\section{Detection-efficiency thresholds: limits and scaling}

\subsection{Premises and dimensionless groups}

A source emits one polarisation-encoded photon pair per trial. Each of two parties has a polariser followed by a detector, and chooses setting $0$ or $1$ independently of the source and of the other party. Every trial counts: a click is the outcome $+1$, no click is $-1$. With coincidence probabilities $p_{xy}$ and single-click probabilities $p^A_x$, $p^B_y$, the correlators are $\langle A_xB_y\rangle=4p_{xy}-2p^A_x-2p^B_y+1$. The Clauser--Horne--Eberhard quantity is therefore
\begin{equation}
J=p_{00}+p_{01}+p_{10}-p_{11}-p^A_0-p^B_0=\frac{S-2}{4},
\end{equation}
where $S=\langle A_0(B_0+B_1)+A_1(B_0-B_1)\rangle$. For predetermined local outcomes the averaged expression is $\pm2$, so local hidden-variable models obey $J\le0$.

The two detectors are identical and independent. Each is a model diode with a single-pass absorber of thickness $d$ and absorption length $\ell$, and a Poisson background of rate $R$ during a gate $\tau$. Its efficiency and background probability are
\begin{equation}\label{eq:diode}
\eta=\eta_\infty\left(1-e^{-d/\ell}\right),\qquad b=1-e^{-R\tau},
\end{equation}
where $\eta_\infty$ is the product of optical transmission and avalanche probability. The state, of visibility $V$, is $\rho=V|\psi\rangle\langle\psi|+(1-V)\mathbf{1}/4$.

The two lengths, the rate and the time form two groups, $d/\ell$ and $R\tau$, so a threshold is a relation among the pure numbers $\eta$, $b$ and $V$. A thin absorber has $\eta=\eta_\infty(d/\ell)(1-d/2\ell+\dots)$, while a thick one approaches $\eta_\infty$ exponentially; the leading forms cross at $d=\ell$. A short gate has $b=R\tau(1-R\tau/2+\dots)$.

\subsection{Loss without background}

Let $q$ denote the probabilities for perfect detectors. For $b=0$,
\begin{equation}\label{eq:loss}
J=\eta^2C-\eta M,\qquad C=q_{00}+q_{01}+q_{10}-q_{11},\qquad M=q^A_0+q^B_0 .
\end{equation}
Since $q_{01}\le q^A_0$, $q_{10}\le q^B_0$ and $q_{00}\le M/2$, we have $C\le3M/2$ and
\begin{equation}\label{eq:bound}
J\le\eta M\left(\tfrac32\eta-1\right).
\end{equation}
No state gives a violation for $\eta\le2/3$.

For maximally entangled $|\psi\rangle$ the marginals are $1/2$, so $M=1$. The best settings reach Tsirelson's bound, which gives $S=2\sqrt2\,V$ at $\eta=1$ and hence $C=(1+\sqrt2\,V)/2$. Then
\begin{equation}\label{eq:GM}
S=2\sqrt2\,V\eta^2+2(1-\eta)^2,\qquad \eta_{\rm GM}=\frac{2}{1+\sqrt2\,V},
\end{equation}
and $S>2$ for $\eta>\eta_{\rm GM}$. At $V=1$ this is the Garg--Mermin threshold $\eta_0=2(\sqrt2-1)=0.828$.

\subsection{Optimising the state}

On both sides let setting $0$ transmit $|1\rangle$ and setting $1$ transmit $\sin\varphi\,|0\rangle+\cos\varphi\,|1\rangle$, with projectors $P_0$, $P_1$ and $0<t=\sin^2\varphi<1$. We optimise over this family of settings and over $|\psi\rangle$. For $V=1$ and $b=0$, $J=\eta\langle H\rangle$ with
\begin{equation}
H=\eta\left[2P_0\otimes P_0-(P_1-P_0)\otimes(P_1-P_0)\right]-P_0\otimes\mathbf{1}-\mathbf{1}\otimes P_0 .
\end{equation}
The singlet has eigenvalue $\eta t-1<0$. In the basis $|00\rangle$, $(|01\rangle+|10\rangle)/\sqrt2$, $|11\rangle$ the remaining block is
\begin{equation}
\mathrm{diag}(h_1,h_2,h_3)-\eta t\,\mathbf{1}+2\eta t\,ww^{T},
\end{equation}
with $h=(0,-1,2\eta-2)$ and $w=(-\cos\varphi/\sqrt2,\ \sin\varphi,\ \cos\varphi/\sqrt2)^T$. Its eigenvalues satisfy
\begin{equation}\label{eq:cubic}
\lambda^3+(3-2\eta+\eta t)\lambda^2+\left[2(1-\eta)(1+\eta t)+\eta^2t^2\right]\lambda=\eta t^2(3\eta-2-\eta^2t).
\end{equation}
The coefficients on the left are positive, so a positive root exists precisely when $t<(3\eta-2)/\eta^2$. Its eigenvector has components $v_i\propto w_i/(\lambda+\eta t-h_i)$. Every $\eta>2/3$ thus admits a violation, and with \eqref{eq:bound} this establishes Eberhard's threshold $2/3$. Write $J_*(\eta)=\eta\max_t\lambda$.

\paragraph{Near the threshold.}
For small $\delta=\eta-2/3>0$, a positive root has $t=O(\delta)$ and $\lambda=O(\delta^3)$, so
\begin{equation}
\lambda=\frac{\eta t^2(3\delta-\eta^2t)}{2(1-\eta)(1+\eta t)}\left[1+O(\delta^2)\right].
\end{equation}
The numerator peaks at $t=2\delta/\eta^2\simeq9\delta/2$. The displacement of the peak by the denominator changes the maximum at relative order $\delta^2$. Hence
\begin{equation}\label{eq:small}
J_*=\tfrac{27}{2}\,\delta^3\left[1-3\delta+O(\delta^2)\right].
\end{equation}
The eigenvector has $v_3/v_1\simeq-t$ and $v_2/v_1=O(t^{3/2})$. Once it is normalised, its concurrence is $|2v_1v_3-v_2^2|\simeq9\delta$. The entanglement of the optimal state vanishes linearly at the threshold, and the violation cubically.

\paragraph{Near unit efficiency.}
Put $u=1-\eta$. At $u=0$, equation \eqref{eq:cubic} factorises as $(\lambda+t)[\lambda^2+\lambda-t(1-t)]=0$, whose positive root $\lambda_0(t)$ peaks at $t=1/2$. Implicit differentiation gives $\lambda=\lambda_0-(1+\lambda_0)u+O(u^2)$, so the optimum stays at $t=1/2+O(u^2)$. There the second-order term of $\lambda$ is $(1+\sqrt2)u^2/2$, and
\begin{equation}\label{eq:large}
J_*=\left[\frac{1+\sqrt2}{2}\,\eta^2-\eta\right]+\frac{1+\sqrt2}{2}\,u^2+O(u^3).
\end{equation}
The bracket is the maximally entangled value: optimising the state gains a term of second order in the loss.

\subsection{Background and visibility}

A background independent of the photon changes the click operator from $\eta P$ to $b+(1-b)\eta P$. For $b<1/2$, equation \eqref{eq:loss} becomes
\begin{equation}\label{eq:noise}
J=(1-2b)^2\left(\eta_e^2C-\eta_eM\right)-2b(1-b),\qquad \eta_e=\eta\,\frac{1-b}{1-2b}.
\end{equation}
The white-noise part of $\rho$ has $C=1/2$ and $M=1$ at any polariser angles. For $\eta_e\le1$, the threshold $\eta_{\rm E}$ of the optimised state is therefore the value of $\eta$ that solves
\begin{equation}\label{eq:thr}
VJ_*(\eta_e)-(1-V)\,\eta_e\left(1-\frac{\eta_e}{2}\right)=\frac{2b(1-b)}{(1-2b)^2}.
\end{equation}

\paragraph{Weak noise.}
Define
\begin{equation}
\epsilon=2b+\tfrac49(1-V),\qquad \delta_0=\left(\frac{2\epsilon}{27}\right)^{1/3}.
\end{equation}
With \eqref{eq:small}, equation \eqref{eq:thr} reads $\frac{27}{2}\delta^3(1-3\delta)=\epsilon+(1-V)\delta/3$ up to relative order $\delta^2$. One iteration gives
\begin{equation}\label{eq:series}
\eta_{\rm E}=\frac23+\delta_0+\left[1+\frac{1-V}{9\epsilon}\right]\delta_0^2+O(\epsilon).
\end{equation}
For the maximally entangled state, setting \eqref{eq:noise} to zero gives, to first order,
\begin{equation}
\eta_{\rm GM}\simeq\eta_0+\frac{\eta_0^2}{\sqrt2}\,(1-V)+(2-\eta_0)\,b .
\end{equation}
The Garg--Mermin threshold moves linearly with the noise, because $J$ has a simple zero there. The Eberhard threshold moves as its cube root, so halving $\delta_0$ takes an eightfold reduction of $\epsilon$.

Two crossovers follow. The optimised value is $J\simeq\frac{27}{2}(\delta^3-\delta_0^3)$ to leading order, so the noiseless cubic law holds for $\delta_0\ll\delta\ll1$ and noise removes the violation below $\delta\simeq\delta_0$. Within $\epsilon$, the background outweighs the imperfect visibility when $b$ exceeds
\begin{equation}
b_\times=\tfrac29(1-V).
\end{equation}

\paragraph{Low visibility.}
Take $b=0$ and $\nu=\sqrt2\,V-1$. Tsirelson's bound gives $J\le\eta^2(C-M)\le\eta^2\nu/2$, so a violation needs $\nu>0$. For small $\nu$, equation \eqref{eq:GM} gives $\eta_{\rm GM}=1-\nu/2+O(\nu^2)$. At that point the maximally entangled $J$ has unit slope in $\eta$, and by \eqref{eq:large} optimisation adds $V(1+\sqrt2)u^2/2$ with $u\simeq\nu/2$. The thresholds merge quadratically:
\begin{equation}
\eta_{\rm GM}-\eta_{\rm E}=\frac{2+\sqrt2}{16}\,\nu^2+O(\nu^3).
\end{equation}

Solving \eqref{eq:thr} at each visibility joins this limit to that of weak noise, as the figure shows for $b=0$, with both thresholds plotted against $1-V$. At weak noise $\eta_{\rm GM}$ stays close to $\eta_0=0.828$, while $\eta_{\rm E}$ already rises from $2/3$ as a cube root and follows the series \eqref{eq:series}. At stronger noise the series falls below the numerical result, and the two thresholds merge at unit efficiency as $V$ falls to $1/\sqrt2$.

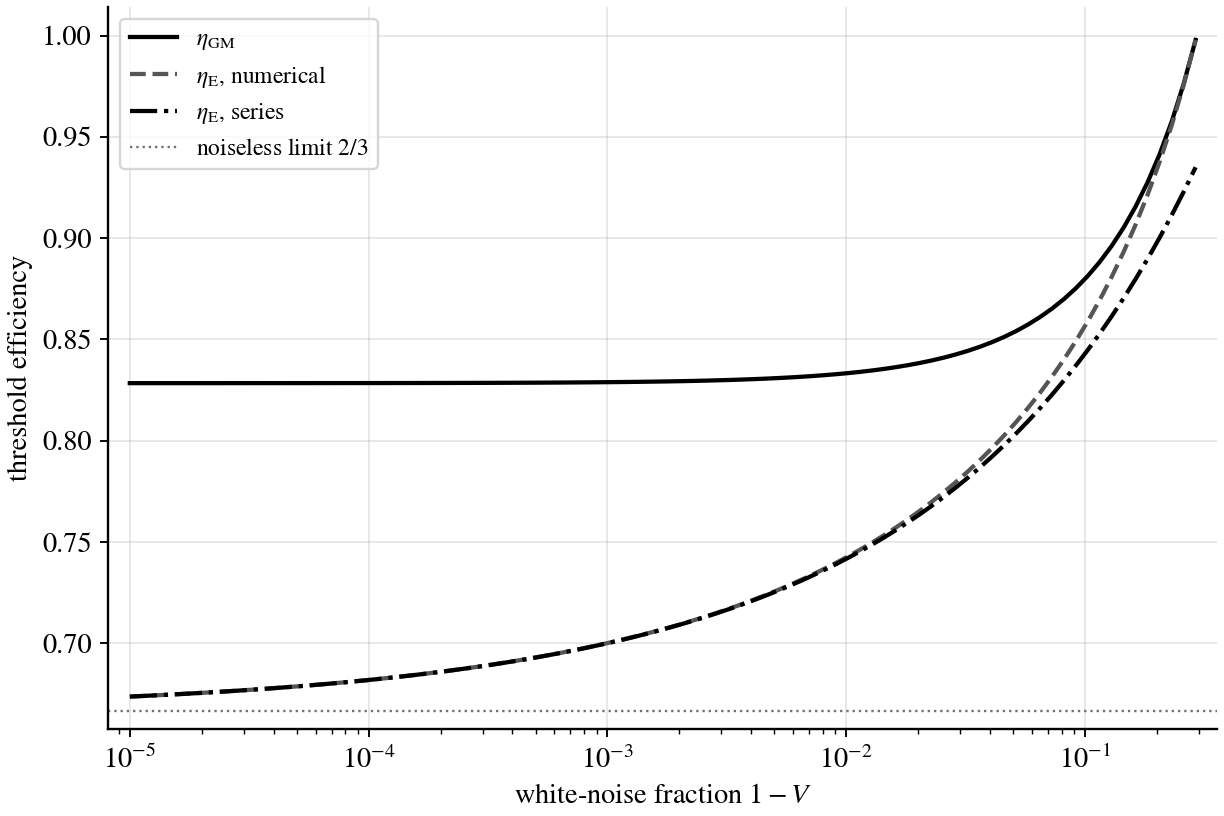

\paragraph{Strong background.}
The no-click operator is $(1-b)(\mathbf{1}-\eta P)$, and reversing the outcomes of both parties leaves $S$ unchanged. The argument for \eqref{eq:bound} then applies with $1-b$ in place of $\eta$ and excludes a violation for $b\ge1/3$, that is, for $R\tau\ge\ln(3/2)$. At $\eta=V=1$ the operator $\mathbf{1}-P$ is again a polariser projector, so the optimum is $J_*(1-b)$, which vanishes as $\frac{27}{2}(1/3-b)^3$.

\subsection{Silicon avalanche diodes at 810 nm}

The photon energy, $1.53$ eV, lies between the fundamental gap of silicon, $1.12$ eV, and its direct gap, $3.35$ eV (compiled values: Wing 2021; Tiago 2004). The photon can thus create an electron--hole pair, though not by a vertical transition. For the model diode we assume $\ell=10\ \mu$m, $\eta_\infty=0.85$, $R=500\ \mathrm{s}^{-1}$ and $\tau=2$ ns, so that $b=1.00 \times 10^{-6}$. The results below belong to this model.

By \eqref{eq:diode}, a threshold $\eta_c<\eta_\infty$ is reached at the thickness
\begin{equation}
d_c=\ell\,\ln\frac{\eta_\infty}{\eta_\infty-\eta_c}.
\end{equation}
This diverges logarithmically as $\eta_\infty$ falls to $\eta_c$. Since $\eta_c\ge2/3$ and $\eta_\infty\le1$, it is at least $\ell\ln3$, on the thick side of the crossover $d=\ell$.

The table lists thresholds and thicknesses for three assumed visibilities. Here $\eta_{\rm GM}$ includes the background through \eqref{eq:noise}. The numerical $\eta_{\rm E}$, which fixes $d_{\rm E}$, solves \eqref{eq:thr} with the root of \eqref{eq:cubic} maximised over $t$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V$ & $\eta_{\rm GM}$ & $\eta_{\rm E}$, series \eqref{eq:series} & $\eta_{\rm E}$, numerical & $d_{\rm GM}$ ($\mu$m) & $d_{\rm E}$ ($\mu$m)\\
\hline
$1$ & $0.8284$ & $0.6720$ & $0.6720$ & $36.7$ & $15.6$\\
$0.999$ & $0.8289$ & $0.7001$ & $0.7001$ & $37.0$ & $17.4$\\
$0.99$ & $0.8333$ & $0.7417$ & $0.7424$ & $39.3$ & $20.7$\\
\hline
\end{tabular}
\end{center}

At $V=1$ the background raises the Eberhard threshold by $0.0053$ and the Garg--Mermin threshold by $1.2 \times 10^{-6}$. At $V=0.999$ the crossover $b_\times$ corresponds to a rate of $1.1 \times 10^{5}\ \mathrm{s}^{-1}$, above the assumed $R$, so the visibility dominates $\epsilon$.

At this visibility an assumed thickness $d=20\ \mu$m gives $\eta=0.735$, between the two thresholds. The maximally entangled state yields $J=-0.0833$ and no violation. The optimal $|\psi\rangle$, of concurrence $0.488$ and measured with $\varphi=29.5$ degrees, violates the inequality with $J=0.00306$.